# Anode extrusion threshold before and after cathode voiding

## Statement

An initially stress-free Cu line of length $L$, blocked to atoms at both ends, carries a constant current density of magnitude $j$. It extrudes when the compressive stress at the anode reaches the magnitude $\sigma_e$. Under the premises below, the steady anode stress reaches this limit at

$$(jL)_0=\frac{2\Omega\sigma_e}{e|Z^*|\rho}\quad\text{without a void},\qquad (jL)_v=\frac{\Omega\sigma_e}{e|Z^*|\rho}\quad\text{with a small cathode void}.\tag{1}$$

Here $\Omega$ is the atomic volume, $e$ the elementary charge, $Z^*$ the effective charge number and $\rho$ the resistivity. A model with two sites gives both thresholds of the continuous line.

## Premises

- The cathode is at $x=0$ and the anode at $x=L$. The electron wind drives atoms toward the anode. Temperature, cross-section and material parameters are constant.
- The stress $\sigma$ is hydrostatic and positive in tension. Removing a small fraction of the atoms from a region raises its stress by that fraction times a modulus $B$.
- A void opens when the cathode stress reaches $\sigma_v$, and then holds that stress at zero. Its volume per unit cross-section, $\ell$, is much smaller than $L$, so the transport length is taken as $L$.
- A redundant liner carries the current past the void and transports no atoms. The current density in the remaining copper is unchanged.

The force on an atom is $\Omega\,\partial_x\sigma+e|Z^*|\rho j$. With diffusivity $D$ and the Einstein relation, the volume of atoms crossing unit area per unit time is

$$u=\frac{\kappa}{B}\left(\partial_x\sigma+G\right),\qquad G=\frac{e|Z^*|\rho j}{\Omega},\qquad \kappa=\frac{DB\Omega}{k_BT}.\tag{2}$$

Atoms that vacate the void remain in the line, so

$$\int_0^L\sigma\,dx=-B\ell.\tag{3}$$

## Proof with two sites

A stress difference needs at least two sites. Place one at each end, with stresses $\sigma_c$ (cathode) and $\sigma_a$ (anode), and give each half the volume of the line. The gradient in (2) becomes $(\sigma_a-\sigma_c)/L$, and the anode stress changes at the rate $-2Bu/L$. Hence

$$\dot\sigma_a=-\frac{2\kappa}{L^2}\left(\sigma_a-\sigma_c+GL\right),\qquad \frac L2(\sigma_c+\sigma_a)=-B\ell.\tag{4}$$

**Without a void**, $\ell=0$ requires $\sigma_c=-\sigma_a$. Starting from zero stress,

$$\sigma_a(t)=-\frac{GL}{2}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{L^2}{4\kappa}.$$

Setting the steady compression $GL/2$ equal to $\sigma_e$ gives $(jL)_0$.

**With a void.** If $\sigma_v<\sigma_e$ and $GL>2\sigma_v$, a void opens at

$$t_v=-\tau\ln\left(1-\frac{2\sigma_v}{GL}\right).$$

The cathode stress drops to zero, while the anode stress is continuous at $-\sigma_v$. Equation (4) then gives

$$\sigma_a(t)=-GL+(GL-\sigma_v)\,e^{-(t-t_v)/2\tau},\qquad \ell=-\frac{L\sigma_a}{2B}.$$

Setting the steady compression $GL$ equal to $\sigma_e$ gives $(jL)_v$. Zero flux demands the same stress difference $GL$ in both states: the two ends share it equally before voiding, and the anode bears all of it afterwards. For $GL>\sigma_e$, extrusion starts at

$$t_e=t_v+2\tau\ln\frac{GL-\sigma_v}{GL-\sigma_e}.$$

## Comparison with the continuous line

Continuity, $\partial_t\sigma=B\,\partial_xu$, makes $w=\sigma+Gx$ obey $\partial_tw=\kappa\,\partial_x^2w$, with $w=Gx$ initially. A blocked end has $\partial_xw=0$, and the void imposes $w(0)=0$. In the steady state $w$ is constant.

Without a void, (3) fixes $\sigma=G(L/2-x)$. With a void, $\sigma=-Gx$ and $\ell=GL^2/2B$. The anode values reproduce (1). The two-site model agrees because its difference quotient and its trapezoidal sum in (4) are exact for a linear profile.

Neither steady anode stress is overshot. Before voiding, the cosine series of $w$ gives

$$\sigma(0,t)=-\sigma(L,t)=\frac{GL}{2}-\frac{4GL}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\pi^2\kappa t/L^2}}{n^2},$$

which rises monotonically. After voiding, the maximum principle keeps $w\ge0$, so $\sigma(L,t)\ge-GL$. The slowest modes, $\cos(\pi x/L)$ before voiding and $\sin(\pi x/2L)$ after, set relaxation times that differ from those of the two sites:

| Quantity | Two sites | Continuous line |
|---|---|---|
| Steady anode stress, no void | $-GL/2$ | $-GL/2$ |
| Steady anode stress, void | $-GL$ | $-GL$ |
| Steady void length | $GL^2/2B$ | $GL^2/2B$ |
| Relaxation time, no void | $L^2/4\kappa$ | $L^2/\pi^2\kappa$ |
| Relaxation time, void | $L^2/2\kappa$ | $4L^2/\pi^2\kappa$ |

In both models, a line that starts without a void and has $\sigma_v<\sigma_e$ must void before it extrudes. It therefore extrudes when $GL>\max(2\sigma_v,\sigma_e)$, and the halved threshold governs if $\sigma_v\le\sigma_e/2$. For $\sigma_v>\sigma_e$ the anode reaches its limit first, and $(jL)_0$ governs.

## Numbers

Assume rigid walls and isotropic insertion of atoms, so that $B$ is the bulk modulus $(C_{11}+2C_{12})/3$. The compiled room-temperature values for Cu (Blaschke), $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa, give $B$ = 137 GPa, assumed to hold at the operating temperature of 573 K.

The other assumed model parameters are $\Omega$ = 0.012 nm³, $|Z^*|$ = 5, $\rho$ = 3 × 10⁻⁸ Ω m, $D$ = 10⁻¹⁶ m²/s, $\sigma_e$ = 500 MPa and $\sigma_v$ = 200 MPa. The model's thresholds are $(jL)_0$ = 4990 A/cm and $(jL)_v$ = 2500 A/cm.

A line with $L$ = 50 µm and $j$ = 8 × 10⁵ A/cm² has $jL$ = 4000 A/cm, between the two thresholds. Without a void its anode compression would saturate at 401 MPa, below $\sigma_e$. The cathode tension tends to the same magnitude, which exceeds $\sigma_v$, so a void opens. The anode compression then heads for 801 MPa, above $\sigma_e$.

The two-site model gives $\tau$ = 3.01 × 10⁴ s, voiding at $t_v$ = 2.08 × 10⁴ s and extrusion at $t_e$ = 6.24 × 10⁴ s. At extrusion the void length is $L\sigma_e/2B$ = 91.3 nm, or 0.183 % of the line, which satisfies the premise $\ell\ll L$.

A kink at $t_v$ marks where the anode compression of the voided line leaves that of a line kept free of voids, both plotted against time from the two-site model for $L$ = 50 µm and $j$ = 8 × 10⁵ A/cm². Without a void the compression levels off at $GL/2$, below $\sigma_e$ = 500 MPa. With the void it crosses $\sigma_e$ at $t_e$; beyond that time the curve shows how it would approach $GL$ if the anode did not extrude.

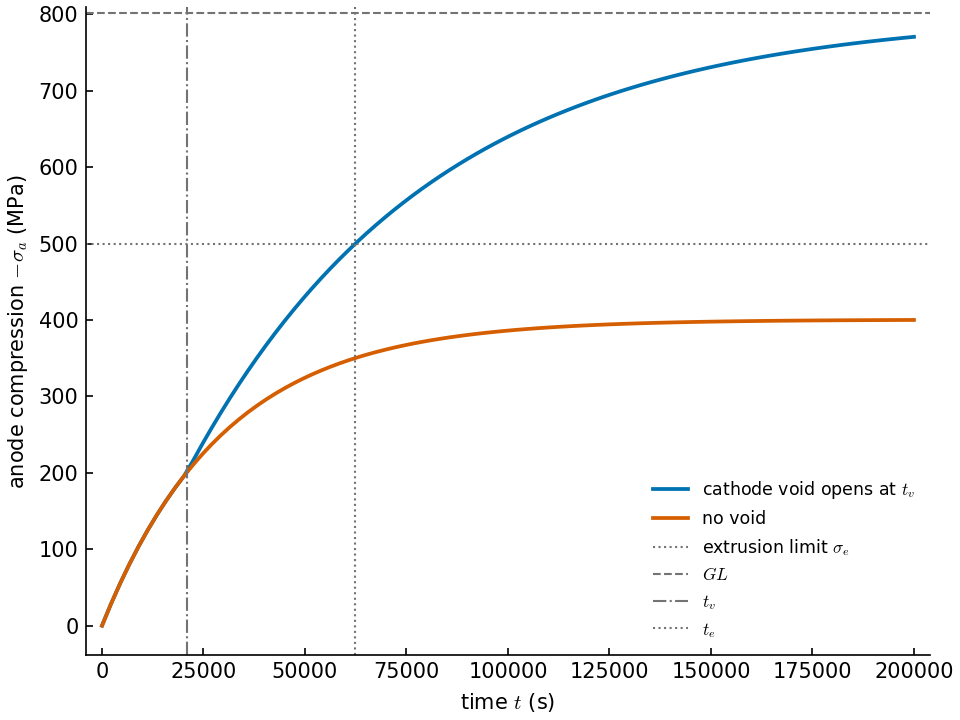

